Quantum noise inequality for a linear detector

A linear detector has two kinds of noise: output noise, which blurs the reading, and a fluctuating back-action force, which disturbs the measured system. We derive a lower bound on their product, set by the gain. We then turn it into a bound on the noise added to the reading of a resonator, and evaluate that bound for a model dc SQUID amplifier.

1. Premises and conventions

The detector has two Hermitian operators, the input force F and the output I, each with its uncoupled mean value subtracted. The measured coordinate x couples to it through the energy H_int = −xF. Angle brackets denote averages in the uncoupled state, and [A, B] = AB − BA. Fourier transforms are A(ω) = ∫ dt e^(iωt) A(t), and integrals without limits run over the whole real axis. We make three premises.

P1. The uncoupled detector, with its bias sources, is in a stationary state. Its correlation functions depend on time differences and decay fast enough to have Fourier transforms.

P2. The detector is linear. A perturbation −y(t)B adds the term χ_AB(ω)y(ω) to an operator A, with the susceptibility given by the Kubo formula

χ_AB(ω) = (i/ħ) ∫₀^∞ dt e^(iωt) ⟨[A(t), B(0)]⟩.   (1)

With the subscript 0 marking uncoupled operators, the coupled detector therefore obeys

I = I₀ + λx,   F = F₀ + χ_FF x,   (2)

where λ = χ_IF is the gain.

P3. At the frequency considered, λ is real and nonzero, and the reverse gain χ_FI vanishes: a drive applied at the output produces no force at the input.

Because operators need not commute, there are two spectra for each pair A, B of uncoupled operators, one for each ordering:

G⁺_AB(ω) = ∫ dt e^(iωt) ⟨A(t)B(0)⟩,
G⁻_AB(ω) = ∫ dt e^(iωt) ⟨B(0)A(t)⟩.   (3)

Their half sum is the symmetrised spectrum S, and their half difference is the commutator spectrum K:

S_AB = (G⁺_AB + G⁻_AB)/2,   K_AB = (G⁺_AB − G⁻_AB)/2.   (4)

Thus G± = S ± K. All spectra are two-sided, so the variance of A is ∫ S_AA dω/(2π) over positive and negative frequencies. The cross spectrum S_IF is in general complex.

2. The gain fixes the commutator spectrum

By (3) and (4),

2K_AB = ∫ dt e^(iωt) ⟨[A(t), B(0)]⟩.

Split this integral at t = 0. By (1), the part with t > 0 equals −iħχ_AB(ω). In the part with t < 0, replace t by −t and use stationarity:

⟨[A(−t), B(0)]⟩ = ⟨[A(0), B(t)]⟩ = −⟨[B(t), A(0)]⟩.

That part then equals +iħχ_BA(−ω). The commutator of two Hermitian operators has an imaginary mean, so the kernel (i/ħ)⟨[B(t), A(0)]⟩ is real and χ_BA(−ω) = χ_BA(ω)*, where the star means complex conjugation. Adding the two parts gives

K_AB = −(iħ/2)(χ_AB − χ_BA*).   (5)

We need two cases, the second of which uses P3:

K_AA = ħ Im χ_AA,   K_IF = −iħλ/2.   (6)

A detector with gain in one direction and none in the other thus has input and output operators that fail to commute.

3. Both orderings give non-negative noise

Define the Fourier component of an operator over a time window of length τ:

A_τ = τ^(−1/2) ∫₀^τ dt e^(iωt) A(t).

By stationarity, as τ grows, ⟨A_τ B_τ†⟩ tends to G⁺_AB and ⟨B_τ† A_τ⟩ tends to G⁻_AB. The dagger denotes the adjoint.

Now form Z = u_I I_τ + u_F F_τ with arbitrary complex coefficients. An operator multiplied by its adjoint has a non-negative mean in either order, so ⟨ZZ†⟩ ≥ 0 and ⟨Z†Z⟩ ≥ 0. In the limit of a long window these statements read

Σ u_A u_B* G±_AB ≥ 0,

with A and B summed over I and F. Hence G⁺ and G⁻ are both positive semidefinite Hermitian 2 × 2 matrices. Such a matrix has non-negative diagonal entries and a non-negative determinant. With G± = S ± K, the determinant conditions are

|S_IF ± K_IF|² ≤ (S_II ± K_II)(S_FF ± K_FF),   (7)

one for the upper signs and one for the lower signs.

4. The inequality

It remains to eliminate K_II and K_FF. Introduce the real quantities a, b, k, p± and q± by

S_IF = a + ib,   k = ħλ/2,
p± = √(S_II ± K_II),   q± = √(S_FF ± K_FF).

By (6), K_IF = −ik. Take the square roots of the two conditions (7) and add them:

√(a² + (k − b)²) + √(a² + (k + b)²) ≤ p₊q₊ + p₋q₋.   (8)

The left side is the sum of the lengths of the plane vectors (a, k − b) and (a, k + b). By the triangle inequality it is at least the length of their sum (2a, 2k), which is 2√(a² + k²).

For the right side, use the identity

(p₊q₊ + p₋q₋)² = (p₊² + p₋²)(q₊² + q₋²) − (p₊q₋ − p₋q₊)².

Since p₊² + p₋² = 2S_II and q₊² + q₋² = 2S_FF, the right side of (8) is at most 2√(S_II S_FF). Combining the two bounds and squaring gives a² + k² ≤ S_II S_FF, that is,

S_II S_FF − (Re S_IF)² ≥ (ħλ/2)².   (9)

This is the quantum noise inequality, valid under P1 to P3. For a real cross spectrum it reads S_II S_FF − S_IF² ≥ (ħλ/2)². One-sided spectra are twice the two-sided ones, so in terms of them the right side becomes (ħλ)².

The conditions (7) do not allow the real part in (9) to be replaced by the modulus. The choice G⁻ = 0 with det G⁺ = 0 satisfies both of them, and it gives S_IF = −ik and S_II S_FF = k². Then (9) holds with equality, while S_II S_FF − |S_IF|² is zero.

5. Noise added to the reading of a resonator

Let x be the coordinate of a resonator with mass m, angular frequency ω₀ and damping rate γ, the damping being supplied by a linear bath. We add two premises.

P4. The resonator and its bath are uncorrelated with the uncoupled detector.

P5. The detector does not load the resonator: χ_FF = 0.

With dots for time derivatives and f for the fluctuating force of the bath, the equation of motion is

m(ẍ + γẋ + ω₀²x) = f + F₀.

In our convention a time derivative becomes a factor −iω, so

x = x₀ + χF₀,   χ(ω) = 1/[m(ω₀² − ω² − iγω)],   (10)

where x₀ = χf is the motion without the detector. Refer the output to the input by dividing it by the gain. From (2) and (10),

I/λ = x₀ + I₀/λ + χF₀.

By P4, x₀ has no cross spectrum with the other two terms. The spectrum of the reading is therefore that of x₀ plus the added noise

S_add = S_II/λ² + |χ|²S_FF + (2/λ) Re(χ* S_IF).   (11)

The first term is the imprecision, the second is the motion driven by back-action, and the third comes from their correlation.

Now take the detector noises to be uncorrelated, S_IF = 0, and define

η = 2√(S_II S_FF)/(ħ|λ|).

By (9), η ≥ 1. Completing the square in (11) gives

S_add = (√S_II/|λ| − |χ|√S_FF)² + ηħ|χ|,

and therefore

S_add(ω) ≥ ηħ|χ(ω)| ≥ ħ|χ(ω)|.   (12)

The first inequality becomes an equality when imprecision and back-action contribute equally, which is the noise-matching condition √(S_II/S_FF) = |λχ|. The second becomes an equality when η = 1.

6. Comparison with the zero-point noise

Let the uncoupled resonator and its bath be in their joint ground state |0⟩, and take ω > 0. Insert their energy eigenstates |j⟩, with energies E_j, into the second line of (3):

G⁻_xx(ω) = 2π Σ_j |⟨j|x|0⟩|² δ(ω + (E_j − E₀)/ħ).

Since E_j ≥ E₀, every term vanishes for ω > 0. Hence S_xx = K_xx. Equation (5) rests on stationarity and the Kubo formula, so it applies to the resonator too, with χ_xx = χ. The zero-point spectrum is then

S_zp(ω) = ħ Im χ(ω).   (13)

From (10), Im χ = mγω|χ|², so (12) can be written

S_add/S_zp ≥ |χ|/Im χ = √(1 + [(ω₀² − ω²)/(γω)]²).   (14)

Away from resonance the bound exceeds the zero-point noise. On resonance χ = i/(mγω₀) is purely imaginary, and the two are equal:

S_add(ω₀) ≥ ħ/(mγω₀) = S_zp(ω₀).   (15)

By the fluctuation-dissipation theorem, a resonator in thermal equilibrium has the spectrum (2n + 1)S_zp, where n is the Bose occupation at frequency ω. On resonance the added noise thus counts as n_add = S_add/(2S_zp) extra quanta, and (15) says that n_add ≥ 1/2.

7. Illustration: a dc SQUID amplifier reading an LC resonator

The resonator is an inductance L, a capacitance C and a resistance R in parallel. Take the flux Φ in the inductor as the coordinate x. Kirchhoff's current law,

C d²Φ/dt² + (1/R) dΦ/dt + Φ/L = f + F₀,

has the form used in section 5, with currents in the role of forces and

m = C,   γ = 1/(RC),   ω₀ = 1/√(LC).

With the quality factor Q = ω₀RC, the susceptibility on resonance has magnitude |χ(ω₀)| = R/ω₀ = QL.

We model the SQUID as a detector that satisfies P1 to P5 and has uncorrelated noises. Its output is its voltage V. A mutual inductance M applies the flux (M/L)Φ to its loop, which carries a circulating current J, and the coupling energy is −(M/L)ΦJ. If V_Φ is the flux-to-voltage gain of the SQUID, then

I = V,   F = (M/L)J,   λ = (M/L)V_Φ.

The factor (M/L)² cancels from (9), which becomes S_VV S_JJ ≥ (ħV_Φ/2)². So η is independent of the coupling. On resonance, (11) gives

S_add = S_VV L²/(M²V_Φ²) + Q²M²S_JJ.   (16)

Stronger coupling lowers the first term and raises the second. They are equal at

M_opt = [L√(S_VV/S_JJ)/(QV_Φ)]^(1/2).

All the following parameters are assumed, and the results are those of the model. For the resonator take L = 10 nH, C = 10 pF and Q = 1000. For the SQUID take a gain of 0.2 mV per flux quantum h/(2e), and two-sided spectra S_VV = 2.5 × 10⁻²³ V²/Hz and S_JJ = 1.0 × 10⁻²³ A²/Hz.

The resonance lies at ω₀/(2π) = 503 MHz, where the zero-point flux noise is S_zp = ħQL = 1.05 × 10⁻³⁹ Wb²/Hz. The noise product is √(S_VV S_JJ) = 1.58 × 10⁻²³ J, against the lower bound ħV_Φ/2 = 5.10 × 10⁻²⁴ J. The model therefore obeys (9), with η = 3.10. Noise matching occurs at M_opt = 12.8 pH. Equation (16) gives the following contributions, in units of S_zp.

| Coupling | M (pH) | Imprecision | Back-action | Added noise |
|---|---|---|---|---|
| M_opt/2 | 6.39 | 6.20 | 0.388 | 6.59 |
| M_opt | 12.8 | 1.55 | 1.55 | 3.10 |
| 2M_opt | 25.6 | 0.388 | 6.20 | 6.59 |

At the best coupling the amplifier adds 3.27 × 10⁻³⁹ Wb²/Hz, which is η times the zero-point noise, or 1.55 quanta. No choice of M lowers this value. Reaching half a quantum requires reducing √(S_VV S_JJ)/V_Φ by the factor 3.10, to the value ħ/2 at which (9) becomes an equality.

The added noise of the model SQUID is compared below with the quantum bound ħ|χ| of (12) and the zero-point noise ħ Im χ across the resonance, for Q = 1000 and M = M_opt, with S_VV and S_JJ taken independent of frequency. The bound touches the zero-point noise on resonance, where the SQUID lies a factor η = 3.10 above both. Away from resonance the bound falls more slowly than the zero-point noise, while the SQUID noise levels off at its imprecision, 1.55 times S_zp(ω₀).

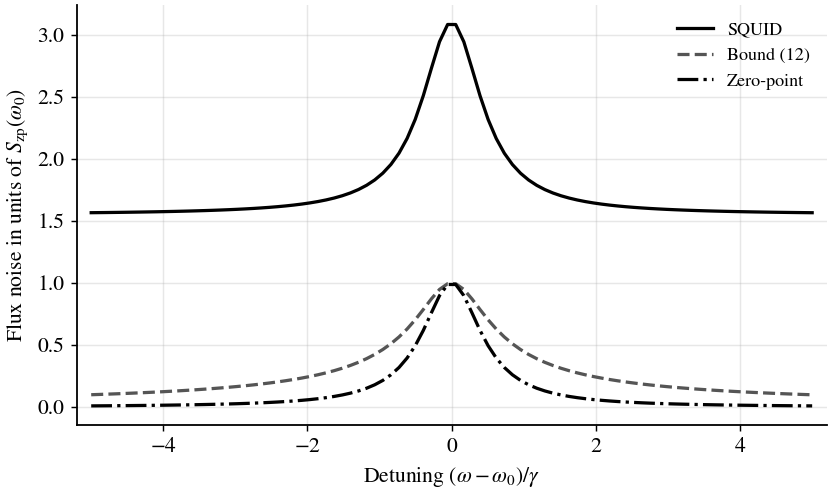

